GOUY-CHAPMAN POTENTIAL PROFILE FOR A SYMMETRIC ELECTROLYTE

1. STATEMENT

A flat electrode at x = 0 borders a z:z electrolyte that fills the half-space x > 0. The electrode surface has the potential φ₀, measured from the bulk of the liquid. The potential in the liquid is then given by

tanh[zeφ(x)/(4kT)] = γ exp(−κx), with γ = tanh[zeφ₀/(4kT)]   (1)

κ² = 2n₀z²e²/(ε_r ε₀ kT)   (2)

Far from the electrode, where κx → ∞, the profile becomes exponential:

φ(x) → A exp(−κx), with A = (4kT/(ze)) γ   (3)

The arrow means that, for φ₀ ≠ 0, the ratio of the two sides tends to 1. The magnitude of the amplitude A stays below 4kT/(ze) and approaches this value as |φ₀| → ∞.

Symbols: e is the elementary charge (positive), z the positive charge number shared by cation and anion, k the Boltzmann constant, T the temperature, n₀ the bulk number density of each ion species, ε_r the relative permittivity of the liquid and ε₀ the vacuum permittivity. SI units are used, and 1/κ is called the Debye length. The exponential function is written exp.

2. PREMISES AND THE EQUATION TO BE SOLVED

The model rests on five premises.

(a) The potential depends on x alone.
(b) The liquid has one uniform permittivity ε_r ε₀.
(c) The ions are mobile point charges in thermal equilibrium. The energy of an ion at x is +zeφ(x) for a cation and −zeφ(x) for an anion, with φ the mean potential.
(d) The salt is fully dissociated, and the liquid holds no other charge.
(e) The surface potential φ₀ is finite, and φ → 0 as x → ∞.

By (c) and (d) the Boltzmann distribution gives the ion densities

n₊ = n₀ exp[−zeφ/(kT)],  n₋ = n₀ exp[+zeφ/(kT)].

The charge density is their difference times ze:

ρ = ze(n₊ − n₋) = −2zen₀ sinh[zeφ/(kT)].

By (a) and (b) the Poisson equation reads ε_r ε₀ d²φ/dx² = −ρ, so that

d²φ/dx² = (2zen₀/(ε_r ε₀)) sinh[zeφ/(kT)].   (4)

Introduce the scaled potential ψ = zeφ/(kT) and the scaled distance X = κx. Multiplying (4) by ze/(kT) produces the factor κ² of (2) on the right, and division by κ² leaves

ψ″ = sinh ψ, with ψ(0) = ψ₀ and ψ → 0 as X → ∞.   (5)

A prime on ψ, and below on t and d, denotes a derivative with respect to X, and ψ₀ = zeφ₀/(kT). In these variables the claim (1) is tanh(ψ/4) = tanh(ψ₀/4) exp(−X).

3. FIRST DERIVATION: TWO SUCCESSIVE INTEGRATIONS

Step 1: first integral. Multiply (5) by ψ′. The left side becomes the derivative of ψ′²/2 and the right side the derivative of cosh ψ. Hence

ψ′²/2 − cosh ψ = C,

with C independent of X.

Step 2: the constant. As X → ∞, cosh ψ → 1, so ψ′² tends to 2(C + 1). If this limit were positive, ψ′ would keep one sign at large X and its magnitude would stay above a positive number. Then ψ would grow without bound, against (5). The limit is therefore zero, and C = −1. With cosh ψ − 1 = 2 sinh²(ψ/2) this gives

ψ′² = 4 sinh²(ψ/2).   (6)

Step 3: the sign of the root. Take ψ₀ > 0 first. Suppose ψ vanished at some finite X₁. By (6), ψ′ would vanish there too. The initial value problem for ψ″ = sinh ψ with ψ = ψ′ = 0 at X₁ has a unique solution, ψ = 0 everywhere, which contradicts ψ₀ > 0. So ψ stays positive. By (6) ψ′ is then nonzero, and by continuity it keeps one sign. Since ψ falls from ψ₀ > 0 towards 0, that sign is negative:

ψ′ = −2 sinh(ψ/2).   (7)

Step 4: second integral. Separate the variables in (7) and integrate from the surface to X:

X = ∫ dy/[2 sinh(y/2)], taken from y = ψ(X) to y = ψ₀.   (8)

The integrand can be written as 1/[4 sinh(y/4) cosh(y/4)], because sinh(y/2) = 2 sinh(y/4) cosh(y/4). This is the derivative of ln tanh(y/4). The integral is therefore

X = ln tanh(ψ₀/4) − ln tanh(ψ/4),

and taking the exponential gives

tanh(ψ/4) = tanh(ψ₀/4) exp(−X).

Step 5: the other signs. If ψ₀ < 0, the function −ψ obeys (5) with the positive surface value −ψ₀. Since tanh is odd, the same formula follows for ψ. If ψ₀ = 0, equation (6) gives ψ′(0) = 0, and the initial value problem yields ψ = 0 everywhere, again in agreement with the formula.

Step 6: converse. Steps 1 to 5 show that a solution of (5) must have this form. Conversely, the function found obeys (7), and differentiating (7) gives

ψ″ = −cosh(ψ/2) ψ′ = 2 sinh(ψ/2) cosh(ψ/2) = sinh ψ.

It also takes the value ψ₀ at X = 0 and tends to 0 as X → ∞. It therefore solves (5), which proves (1).

4. SECOND DERIVATION: CHANGE OF VARIABLE AND UNIQUENESS

This route performs no integration. It transforms the second-order equation, reads off a solution, and proves that no other solution meets the boundary conditions.

Step 1: new variable. Let t = tanh(ψ/4), so that |t| < 1 and ψ = 4 artanh t. Differentiating twice gives

ψ′ = 4t′/(1 − t²),
ψ″ = 4t″/(1 − t²) + 8t t′²/(1 − t²)².

Step 2: the right side. The double-argument formulas give

sinh(ψ/2) = 2t/(1 − t²),  cosh(ψ/2) = (1 + t²)/(1 − t²),

and therefore

sinh ψ = 2 sinh(ψ/2) cosh(ψ/2) = 4t(1 + t²)/(1 − t²)².

Step 3: the transformed equation. Set ψ″ equal to sinh ψ and multiply by (1 − t²)²/4:

(1 − t²)t″ + 2t t′² − t − t³ = 0.

The last two terms can be distributed by means of −t − t³ = −(1 − t²)t − 2t³. The result is

(1 − t²)(t″ − t) + 2t(t′² − t²) = 0.   (9)

Step 4: a solution. Both brackets that contain derivatives vanish if t′ = −t, since then t″ = t and t′² = t². The function

t = γ exp(−X), with γ = tanh(ψ₀/4),

has this property. It satisfies |t| < 1 for all X ≥ 0, so ψ = 4 artanh t is finite and smooth. At X = 0 it gives ψ = ψ₀, and as X → ∞ it gives ψ → 0. It is thus a solution of the whole problem (5).

Step 5: uniqueness. Let ψ₁ and ψ₂ both solve (5) with the same ψ₀, and let d = ψ₁ − ψ₂. Then d(0) = 0, d → 0 as X → ∞, and

d″ = sinh ψ₁ − sinh ψ₂.

Suppose d is positive somewhere. Because d vanishes at both ends of the range, it has a positive maximum at some finite X_m > 0, where d″ ≤ 0. But ψ₁ > ψ₂ at X_m, and sinh is an increasing function, so d″ > 0 there. This is a contradiction. Exchanging ψ₁ and ψ₂ excludes negative values of d in the same way. Hence d = 0 everywhere, and the solution of Step 4 is the profile. Restoring φ and x gives (1).

5. WHAT EACH ROUTE ASSUMES

Both routes start from (5), and so both need premises (a) to (e). They differ in the mathematical properties of (5) that they use.

The first route needs a charge density that depends on position through ψ alone. This property makes the right side, multiplied by ψ′, the derivative of a function of ψ. The equality of the two charge numbers enters through the form sinh ψ, which turns the first integral into the perfect square (6) and gives the integral (8) its closed form. The sign argument also uses the uniqueness theorem for the initial value problem. No form of the answer is presupposed.

The second route needs the substitution t = tanh(ψ/4) as an input, and this substitution is matched to the function sinh ψ. Its justification is equation (9), which it produces. The uniqueness step uses the fact that sinh ψ increases with ψ, together with the boundary values at both ends. Neither the first integral (6) nor the initial value theorem is used.

6. PROOF OF THE FAR FIELD, AND FURTHER CONSEQUENCES

Explicit form. Solving (1) for the potential gives

φ(x) = (4kT/(ze)) artanh u, with u = γ exp(−κx).   (10)

Far field. For |u| < 1 the series artanh u = u + u³/3 + u⁵/5 + … converges. Its first term, inserted in (10), is the right side of (3). For u ≠ 0 the relative excess of the full profile over this term is

(artanh u)/u − 1 = u²/3 + u⁴/5 + … < (u²/3)(1 + u² + u⁴ + …) = u²/[3(1 − u²)].   (11)

Since u → 0 as κx → ∞, the excess vanishes in that limit, which proves (3).

Saturation. The amplitude in (3) contains γ = tanh(ψ₀/4). Its magnitude is below 1 for every finite ψ₀ and tends to 1 as |ψ₀| → ∞, so |A| has the upper limit 4kT/(ze). For |ψ₀| → 0, tanh(ψ₀/4) → ψ₀/4 and A → φ₀, which is the amplitude obtained when sinh ψ in (5) is replaced by ψ.

Origin of the saturation. Equation (7) gives the relative slope

−(1/φ) dφ/dx = κ sinh(ψ/2)/(ψ/2).   (12)

For ψ ≠ 0 the right side exceeds κ and grows with |ψ|. A higher surface potential therefore falls off faster near the electrode, and the far field retains a smaller fraction of it.

Ceiling at a fixed distance. Let φ₀ → +∞ at fixed x > 0. Then γ → 1, and (10) tends to the finite value

φ_max(x) = (2kT/(ze)) ln coth(κx/2).   (13)

Electrode charge. Let σ be the charge per area on the electrode, with no field inside the metal. Gauss's law gives σ = −ε_r ε₀ dφ/dx at x = 0. With (7) and (2) this becomes

σ = √(8ε_r ε₀n₀kT) sinh[zeφ₀/(2kT)].   (14)

7. NUMERICAL EXAMPLE: THE LIQUID AT A GATE ELECTRODE

Consider a model electrolyte-gated transistor in which a flat metal gate touches a 1:1 salt solution. The solvent is a model of propylene carbonate with an assumed relative permittivity of 65. The salt concentration is 10 mol/m³, the same number in mmol/L, and the temperature is 298 K. The liquid is taken to be thick enough for premise (e) to hold.

The ion density is n₀ = 6.02 × 10²⁴ m⁻³ for each species, from the concentration times the Avogadro constant. Equation (2) gives the Debye length 1/κ = 2.77 nm. The thermal voltage kT/e is 25.7 mV, and the upper limit of the far-field amplitude, 4kT/e, is 103 mV.

Four gate potentials φ₀ relative to the bulk liquid give the following values of γ, of the amplitude A, of the potential at x = 5 nm from (10), and of the electrode charge from (14).

φ₀ = 25 mV: γ = 0.239; A = 24.5 mV; φ = 4.03 mV; σ = 0.00541 C/m²
φ₀ = 50 mV: γ = 0.452; A = 46.4 mV; φ = 7.63 mV; σ = 0.0121 C/m²
φ₀ = 100 mV: γ = 0.750; A = 77.1 mV; φ = 12.7 mV; σ = 0.0367 C/m²
φ₀ = 150 mV: γ = 0.898; A = 92.2 mV; φ = 15.3 mV; σ = 0.0988 C/m²

From the first line to the last, φ₀ grows by a factor of 6.00, while A grows by a factor of 3.76. At the highest of the four potentials the relative slope (12) at the surface is 3.17 times κ.

At x = 5 nm the ceiling (13) is 17.0 mV. Since γ < 1 for every finite gate potential, the model potential in the liquid at this distance stays below the ceiling. For the last line, the full profile at this distance lies 0.73 percent above the far-field form (3). The bound (11) allows 0.74 percent.

The distance x from the electrode is varied in the figure, which shows the full profile (10) on a logarithmic scale for φ₀ = 25 mV and 150 mV, together with the far-field form (3) for the higher potential and the ceiling (13), all at 10 mol/m³, 298 K and ε_r = 65. The profile for 150 mV starts well above its far-field line, falls more steeply near the electrode and then merges with the line, while it stays below the ceiling throughout. The profile for 25 mV is nearly straight from the start.

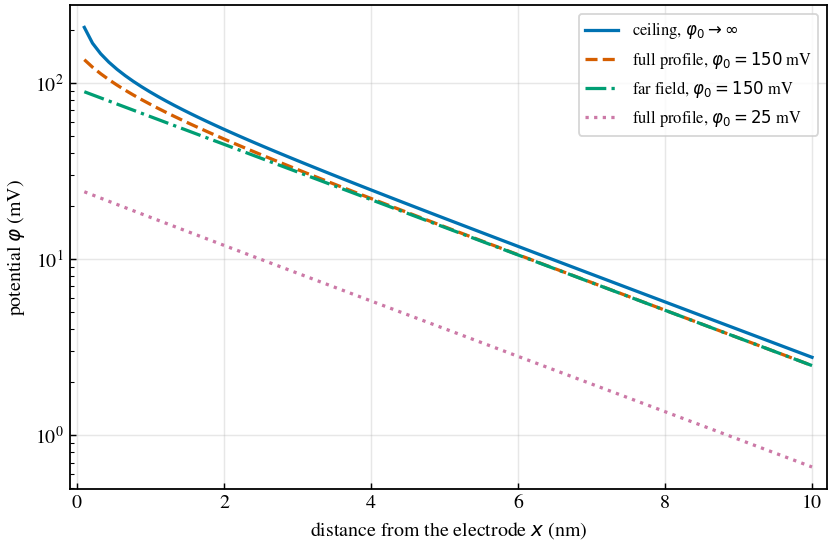

The point-ion premise (c) can be tested against an assumed ion size. Let each anion need a cube of side 0.7 nm. The anion density at a positive gate, n₀ exp[eφ₀/(kT)], reaches one ion per cube at

φ₀ = (kT/e) ln[1/(n₀a³)] = 159 mV,

where a is the side of the cube. All four gate potentials lie below this value. Above it, the model would place more anions at the surface than the assumed cubes allow, and premise (c) would contradict the assumed ion size.